\section*{Problem}
A trimethylaluminium dose has left an Al$_2$O$_3$ surface covered with methyl groups. Oxygen atoms then strike it with a constant, uniform flux $\Phi$ (atoms per area and time). Find the exposure time and the number of O atoms lost to recombination per converted site. Discuss all limits and crossovers, and evaluate the model surface of part (f).

\textbf{Premises and conventions.} The initial density of open (methyl) sites is $N_0$, and $\theta$ is the converted fraction of them. An incident atom reacts with probability $s(1-\theta)$. Each reaction consumes one atom and converts one site, and converted sites stay converted. The probability $r$ is the net fraction of incident atoms lost to surface recombination; it does not depend on $\theta$. All other atoms return to the gas. Hence $s>0$, $r\ge 0$ and $s+r\le 1$. The target is $\theta=1-\varepsilon$ with $0<\varepsilon<1$.

\section*{Solution}

\subsection*{(a) Dimensional analysis [2 marks]}
With counts taken as pure numbers, $N_0$ has dimension 1/area, $\Phi$ has 1/(area$\,\times\,$time), and $t$ has time. They form one independent dimensionless group, so
\begin{equation}
\frac{\Phi t}{N_0}=G(s,r,\varepsilon).
\end{equation}
A number of atoms per site is dimensionless. At fixed $\varepsilon$ it can therefore depend on $s$, $r$ and $\varepsilon$, but not on $\Phi$ or $N_0$.

\subsection*{(b) Time and budget [4 marks]}
The site balance is
\begin{equation}
N_0\frac{d\theta}{dt}=s\Phi(1-\theta),\qquad \theta(0)=0 .
\end{equation}
Separation of variables gives
\begin{equation}
\theta=1-e^{-\tau},\qquad \tau=\frac{s\Phi t}{N_0},\qquad
t=\frac{N_0}{s\Phi}\ln\frac1\varepsilon .
\end{equation}
Thus $G=\ln(1/\varepsilon)/s$. It does not contain $r$, because recombination changes neither the open sites nor the prescribed flux.

Recombination removes $r\Phi t$ atoms per area. Per \emph{initial} site this is
\begin{equation}
B=\frac{r\Phi t}{N_0}=\rho\ln\frac1\varepsilon,\qquad \rho=\frac rs .
\end{equation}
There are $N_0(1-\varepsilon)$ converted sites per area, so the loss per \emph{converted} site is
\begin{equation}
b=\frac{\rho\ln(1/\varepsilon)}{1-\varepsilon}=\rho f(\tau),\qquad
f(\tau)=\frac{\tau}{1-e^{-\tau}} .
\end{equation}
Including the atom used in the reaction, the total consumption per converted site is $Q=1+b$.

\subsection*{(c) Low and high conversion [4 marks]}
For small $\tau$, $1-e^{-\tau}=\tau(1-\tau/2+\tau^2/6-\dots)$. Inverting the bracket gives
\begin{equation}
b=\rho\left(1+\frac{\tau}{2}+\frac{\tau^2}{12}+\dots\right).
\end{equation}
The first conversions cost $r/s$ recombined atoms each. For large $\tau$, the geometric series gives
\begin{equation}
b=\rho\tau\left(1+e^{-\tau}+\dots\right)=\rho\ln\frac1\varepsilon\,(1+\varepsilon+\dots).
\end{equation}
The leading forms $\rho$ and $\rho\tau$ meet at $\tau=1$, where the open fraction is $1/e$ and $b$ equals 1.58 times $\rho$. Beyond this crossover the cost grows logarithmically in $1/\varepsilon$: lowering $\varepsilon$ by a factor of ten adds $\rho\ln 10$ to $B$.

The loss per converted site leaves the plateau $\rho$ smoothly and approaches the line $\rho\tau$, lying above both leading forms throughout and farthest from them, in ratio, where they meet. Plotted is $b/\rho$ against the scaled exposure $\tau$, both on logarithmic axes; no parameter has to be fixed, since the curve is the same for all $s$ and all $r>0$.

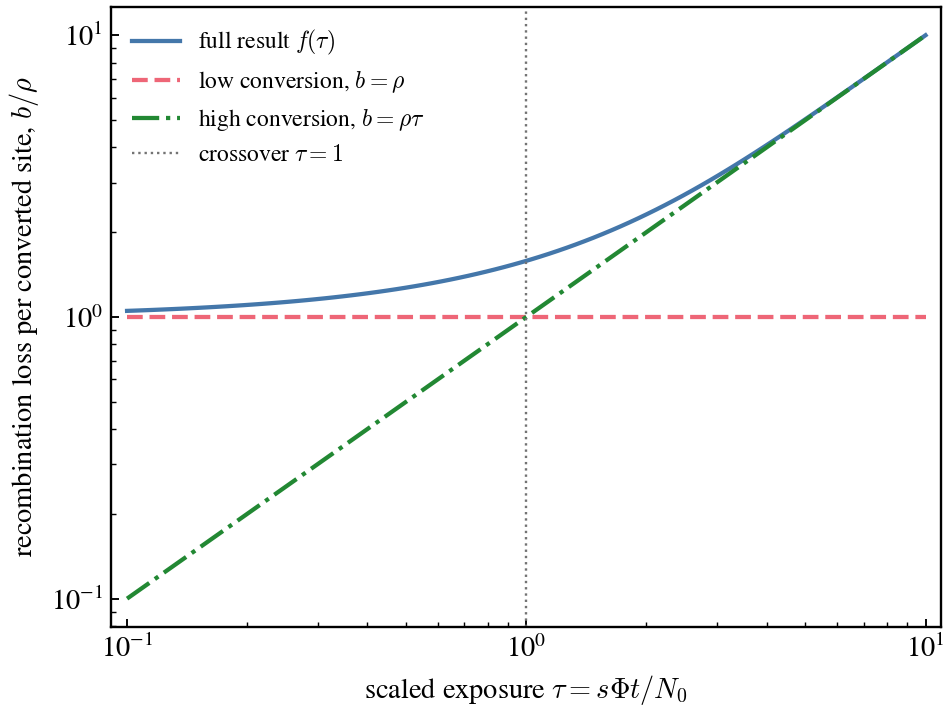

\subsection*{(d) Regimes of each parameter [4 marks]}
\textbf{At fixed $\varepsilon$.} The time scales as $N_0/(s\Phi)$, and $b$ scales as $r/s$. These power laws have no corrections within the premises. The total $Q$ has two regimes:
\begin{equation}
Q=1+\frac{r}{s}f\quad (r\ll s/f),\qquad
Q=\frac{r}{s}f\left(1+\frac{s}{rf}\right)\quad (r\gg s/f).
\end{equation}
In each form the second term is the correction to the first. The crossover, where reaction and recombination consume equally, is
\begin{equation}
r_c=\frac{s}{f}=\frac{s(1-\varepsilon)}{\ln(1/\varepsilon)} .
\end{equation}
The largest permitted $s$ is $1-r$. It sets the lower bound $b\ge f\,r/(1-r)$, which is $f\,(r+r^2+\dots)$ for small $r$.

\textbf{At fixed pulse length $t_p$.} Now $\tau=s\Phi t_p/N_0$ varies with the parameters. Small $s$, $\Phi$ or $t_p$, or large $N_0$, gives $\theta=\tau(1-\tau/2+\dots)$. The opposite limits give $1-\theta=e^{-\tau}$. Setting $\tau=1$ locates the crossovers:
\begin{equation}
s_c=\frac{N_0}{\Phi t_p},\qquad \Phi_c=\frac{N_0}{s\,t_p},\qquad
t_c=\frac{N_0}{s\Phi},\qquad N_c=s\Phi t_p .
\end{equation}
For the reaction probability, the expansions of part (c) become
\begin{equation}
b=\frac rs+\frac{r}{2s_c}+\dots\quad(s\ll s_c),\qquad
b=\frac{r}{s_c}\left(1+e^{-s/s_c}+\dots\right)\quad(s\gg s_c).
\end{equation}
The second regime requires $s_c\ll 1-r$. In it $b$ loses its leading dependence on $s$, since nearly all sites are converted and the pulse fixes the recombination loss.

\subsection*{(e) When does recombination take over? [3 marks]}
The instantaneous rates $s\Phi(1-\theta)$ and $r\Phi$ are equal at $1-\theta=\rho$. For $0<\rho<1$ this occurs at
\begin{equation}
t_*=\frac{N_0}{s\Phi}\ln\frac sr .
\end{equation}
The accumulated losses are equal when $\rho f(\tau_\times)=1$. The derivative
\begin{equation}
f'(\tau)=\frac{1-e^{-\tau}-\tau e^{-\tau}}{(1-e^{-\tau})^2}
\end{equation}
is positive for $\tau>0$, because $e^\tau>1+\tau$. So $f$ rises from 1 without bound, and one crossing exists if $0<\rho<1$. For $\rho\ge1$ the accumulated recombination exceeds the reaction at every $\tau>0$.

With $\varepsilon_\times=e^{-\tau_\times}$, the condition reads $\varepsilon_\times=e^{-(1-\varepsilon_\times)/\rho}$. Its nontrivial solution is
\begin{equation}
\varepsilon_\times=-\rho\,W_0\!\left(-\frac{e^{-1/\rho}}{\rho}\right),
\end{equation}
where $W_0$ is the principal Lambert function. The limits are
\begin{equation}
\tau_\times\simeq\frac{1-e^{-1/\rho}}{\rho}\quad(\rho\to0),\qquad
\tau_\times\simeq2(1-\rho)\quad(\rho\to1^-).
\end{equation}
The first follows by inserting $\tau_\times\simeq1/\rho$ into $\rho\tau_\times=1-e^{-\tau_\times}$. The second follows from $1/f=1-\tau/2+\dots$.

\subsection*{(f) Numbers [3 marks]}
The model surface has an assumed site density $N_0=$ 5 × 10¹⁴ cm$^{-2}$, an assumed flux $\Phi=$ 10¹⁷ cm$^{-2}$\,s$^{-1}$, and assumed probabilities $s=$ 0.01 and $r=$ 0.002. Hence $\rho=$ 0.200. The results belong to this model.

\begin{center}
\begin{tabular}{lllll}
$\varepsilon$ & $t$ (s) & $B$ & $b$ & $Q$\\ \hline
0.1 & 1.15 & 0.461 & 0.512 & 1.51\\
0.01 & 2.30 & 0.921 & 0.930 & 1.93\\
0.001 & 3.45 & 1.38 & 1.38 & 2.38
\end{tabular}
\end{center}

The rates become equal at $t_*=$ 0.805 s. The accumulated losses become equal later, at 2.48 s, when the open fraction is $\varepsilon_\times=$ 0.00698. This lies between the last two targets: reaction is the larger consumer at $\varepsilon=$ 0.01, and recombination is the larger at $\varepsilon=$ 0.001.

For a pulse of 1 s, $s_c=$ 0.00500 and $\tau=$ 2. The pulse lies above the crossover $\tau=1$, converts a fraction 0.865 of the sites, and loses $b=$ 0.463 atoms per converted site to recombination.

\textbf{Check by atom balance.} At $\varepsilon=$ 0.01, the incident atoms per initial site number $\ln(1/\varepsilon)/s=$ 461. Of these, $1-\varepsilon=$ 0.990 react, 0.921 recombine, and
\begin{equation}
\frac{(1-r)\ln(1/\varepsilon)}{s}-(1-\varepsilon)
\end{equation}
return to the gas, which is 459. The three parts add up to the incident number.